\section*{The double-sheath limit on hot-cathode emission}

A tungsten cathode faces an argon conditioning plasma. Electrons cross the cathode sheath towards the plasma, and Ar$^+$ ions cross it towards the cathode. The ion current sets a ceiling on the electron current:
\begin{equation}
J_e \le J_i\sqrt{\frac{M}{m}} ,
\label{eq:result}
\end{equation}
with equality when the electric field vanishes at the cathode as well as at the plasma edge. Here $m$ is the electron mass and $M$ the ion mass. Two derivations follow, one from Poisson's equation and one from a balance of forces.

\subsection*{Model and conventions}

The sheath is a planar slab. The cathode surface lies at $x=0$ with potential $\phi=0$, and the plasma edge lies at $x=d$ with $\phi=V>0$. The field is $E=-\phi'$, where a prime means $d/dx$. The elementary charge is $e>0$. Both $J_e$ and $J_i$ are positive magnitudes of current density. As conventional currents both point towards the cathode, so the total current density is $J_e+J_i$.

The model rests on these premises:
\begin{itemize}
\item The state is steady, and the motion is nonrelativistic and along $x$.
\item The slab contains emitted electrons and singly charged ions, and no other charges.
\item No collisions and no ionisation occur inside the slab.
\item Electrons start at the cathode, and ions start at the plasma edge, with negligible kinetic energy.
\item Each particle crosses the whole slab, and the cathode absorbs the ions.
\item The field at the plasma edge is zero.
\end{itemize}
The field at the cathode is left open at first, because its value decides whether the limit is reached.

\subsection*{Route 1: Poisson's equation}

\textbf{Step 1: speeds.} Energy conservation gives the speeds at a plane where the potential is $\phi$:
\begin{equation}
v_e=\sqrt{\frac{2e\phi}{m}},\qquad
v_i=\sqrt{\frac{2e(V-\phi)}{M}} .
\end{equation}

\textbf{Step 2: densities.} Without sources or losses, each current density is the same at every plane. Hence $n_e=J_e/(ev_e)$ and $n_i=J_i/(ev_i)$.

\textbf{Step 3: Poisson's equation.} The charge density is $e(n_i-n_e)$, so
\begin{equation}
\phi''=\frac{1}{\varepsilon_0}\left[
J_e\sqrt{\frac{m}{2e\phi}}-J_i\sqrt{\frac{M}{2e(V-\phi)}}\,\right].
\label{eq:poisson}
\end{equation}
The electron term diverges at the cathode and the ion term at the plasma edge. Both divergences are inverse square roots in the potential and can be integrated.

\textbf{Step 4: first integral.} Multiply (\ref{eq:poisson}) by $\phi'$. The left side becomes the derivative of $\phi'^2/2$. Integration from the cathode to potential $\phi$ gives
\begin{equation}
\phi'^2=E_0^2+\frac{2}{\varepsilon_0}\sqrt{\frac{2}{e}}
\left[J_e\sqrt{m\phi}-J_i\sqrt{M}\left(\sqrt{V}-\sqrt{V-\phi}\right)\right],
\label{eq:first}
\end{equation}
where $E_0$ is the field at the cathode.

\textbf{Step 5: the plasma edge.} At $\phi=V$ the left side is zero. Therefore
\begin{equation}
E_0^2=\frac{2}{\varepsilon_0}\sqrt{\frac{2V}{e}}
\left(J_i\sqrt{M}-J_e\sqrt{m}\right).
\label{eq:field}
\end{equation}
A square of a real field cannot be negative, which proves (\ref{eq:result}). If $E_0=0$, the bracket vanishes and
\begin{equation}
\frac{J_e}{J_i}=\sqrt{\frac{M}{m}} .
\label{eq:ratio}
\end{equation}

\textbf{Step 6: the limit can be reached.} A solution also needs $\phi'^2>0$ between the two ends. The right side of (\ref{eq:first}) is a strictly concave function of $\phi$, because $\sqrt{\phi}$ and $\sqrt{V-\phi}$ are strictly concave. It equals $E_0^2\ge0$ at the cathode and zero at the edge. A strictly concave function lies above the chord between its end values, so $\phi'^2$ is positive inside the slab. The potential then rises steadily from cathode to plasma, at the limit as well as below it.

\subsection*{Route 2: balance of forces}

This route treats the slab as a whole. It uses Coulomb's law for charged planes and Newton's second law, and it needs no particle density.

\textbf{Step 1: forces inside the slab cancel.} Divide the charge in the slab into thin sheets parallel to the cathode. A sheet with charge $\sigma$ per area produces a field of magnitude $|\sigma|/(2\varepsilon_0)$ on both sides, with opposite directions. Two sheets therefore exert equal and opposite forces on each other. Summed over all pairs, the internal forces give zero.

\textbf{Step 2: force from outside.} Charges outside the slab, including those on the cathode surface, produce a uniform field $E_x$ inside it. Let $\Sigma$ be the total charge per area in the slab. The fields at the two ends are
\begin{equation}
E(0)=E_x-\frac{\Sigma}{2\varepsilon_0},\qquad
E(d)=E_x+\frac{\Sigma}{2\varepsilon_0}.
\end{equation}
Their difference gives $\Sigma=\varepsilon_0[E(d)-E(0)]$, and their mean gives $E_x$. The force per area on the charge in the slab is thus
\begin{equation}
f=\Sigma E_x=\frac{\varepsilon_0}{2}\left[E(d)^2-E(0)^2\right].
\label{eq:force}
\end{equation}

\textbf{Step 3: momentum carried out.} Per area and time, $J_e/e$ electrons leave at the plasma edge, each with momentum $+\sqrt{2meV}$. In the same time $J_i/e$ ions leave at the cathode, each with momentum $-\sqrt{2MeV}$. Both species enter with negligible momentum. In a steady state the momentum stored in the slab is constant, so the force equals the net momentum carried out:
\begin{equation}
f=\frac{J_e}{e}\sqrt{2meV}-\frac{J_i}{e}\sqrt{2MeV}.
\label{eq:momentum}
\end{equation}

\textbf{Step 4: the limit.} With zero field at both ends, (\ref{eq:force}) gives $f=0$. Equation (\ref{eq:momentum}) then reads $J_e\sqrt{m}=J_i\sqrt{M}$, which is (\ref{eq:ratio}). The voltage cancels because both momenta grow as $\sqrt{V}$.

If the field vanishes at the plasma edge alone, then $f=-\varepsilon_0E(0)^2/2\le0$. The electrons then carry out no more momentum than the ions, and the inequality (\ref{eq:result}) follows again.

\subsection*{What each route assumes}

Both routes use all the premises of the model. They differ in how they use them.

\textbf{Route 1} works plane by plane. It assumes that each species has a single speed at each plane, fixed by the local potential, and that its current is the same at every plane. In return it supplies the field profile and proves that a solution exists.

\textbf{Route 2} works with totals. It assumes a steady momentum content, planar Coulomb forces and known momenta at the two ends. Collisions with gas atoms would add another force to (\ref{eq:momentum}), which is why they are excluded. By itself this route does not show that a profile exists.

The premise of negligible entry energy can be checked with Route 2. Let all electrons enter with energy $K_e$ and all ions with energy $K_i$, directed into the slab. The entering momenta must now be subtracted. With zero field at both ends,
\begin{equation}
\frac{J_e}{J_i}=\sqrt{\frac{M}{m}}\;
\frac{\sqrt{eV+K_i}-\sqrt{K_i}}{\sqrt{eV+K_e}-\sqrt{K_e}} .
\label{eq:warm}
\end{equation}
This returns to (\ref{eq:ratio}) when both energies are small compared with $eV$.

\subsection*{Worked example: argon ions at the cathode}

Take an ion mass of 39.95 amu, a sheath voltage of 60 V and an ion current density of 10 mA/cm$^2$. These are given operating data for the planar model.

\textbf{The ceiling.} Equation (\ref{eq:ratio}) gives $J_e/J_i=$ 270. The largest electron current density is 2.70 A/cm$^2$.

\textbf{Effect of entry energy.} With assumed entry energies $K_e=$ 0.2 eV and $K_i=$ 1.5 eV, equation (\ref{eq:warm}) lowers the ratio to 244. The rest of the example keeps to negligible entry energies.

\textbf{Sheath width at the limit.} Put $E_0=0$ and $u=\phi/V$ in (\ref{eq:first}), and use (\ref{eq:ratio}):
\begin{equation}
\phi'^2=\frac{2J_e}{\varepsilon_0}\sqrt{\frac{2mV}{e}}
\left(\sqrt{u}+\sqrt{1-u}-1\right).
\end{equation}
Since $d=\int_0^V d\phi/\phi'$, the width obeys
\begin{equation}
d^2=\frac{\varepsilon_0 I^2}{2J_e}\sqrt{\frac{e}{2m}}\;V^{3/2},\qquad
I=\int_0^1\frac{du}{\sqrt{\sqrt{u}+\sqrt{1-u}-1}} .
\label{eq:width}
\end{equation}
The substitution $u=\sin^2\theta$ removes the divergences at the ends:
\begin{equation}
I=\int_0^{\pi/2}(\sin\theta+\cos\theta+1)
\sqrt{\sin\theta+\cos\theta-1}\;d\theta .
\end{equation}
The integral is 1.82, and the width is 0.274 mm. This is the distance over which the model requires motion without collisions. At fixed $J_i$ a higher voltage widens the sheath as $V^{3/4}$ but leaves the current ceiling unchanged.

\subsection*{Heater-limited and plasma-limited operation}

Let $J_s$ be the electron current density that the hot surface supplies. Two cases follow.

\textbf{Supply below the ceiling.} All emitted electrons cross, so $J_e=J_s$. For a given supply of 1.5 A/cm$^2$, equation (\ref{eq:field}) yields a cathode field of magnitude 266 V/mm. It points towards the cathode and pulls electrons away from it. With $J_s$ held fixed, a larger ion current raises this field but does not change $J_e$.

\textbf{Supply above the ceiling.} The premise that every emitted electron crosses now contradicts (\ref{eq:result}). In a steady state some electrons must turn back, which requires a retarding field in front of the cathode. Because the plasma lies at a higher potential, the potential has a minimum between the two. Move the left boundary of the slab to the lowest such minimum and measure $V$ from there. The field at this boundary is zero. Electrons that pass it have negligible energy, provided that their emission energies are negligible. Both derivations then apply to the transmitted current and give $J_e=J_i\sqrt{M/m}$.

For a given supply of 4 A/cm$^2$, the current density 1.30 A/cm$^2$ returns to the cathode. More heating increases this returning part, while the transmitted part stays fixed as long as $J_i$ is fixed.

The two cases combine into one rule for the model:
\begin{equation}
J_e=\min\left(J_s,\;J_i\sqrt{\frac{M}{m}}\right).
\end{equation}
Below the ceiling, the heater controls the electron current. Above it, the ion current from the plasma does.

The electron current density first rises along one common line, where $J_e=J_s$, and then stays flat at a ceiling that is higher for a larger ion current. The curves show $J_e$ against the supply $J_s$ for argon ions, each at a fixed $J_i$. For the ion current density of the worked example, 10 mA/cm$^2$, the bend lies at 2.70 A/cm$^2$.

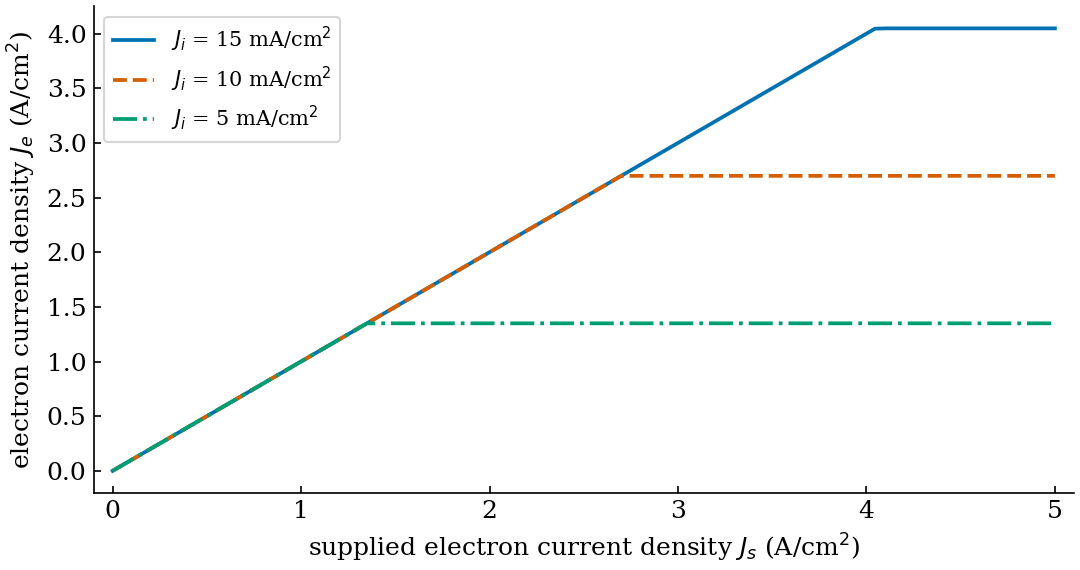

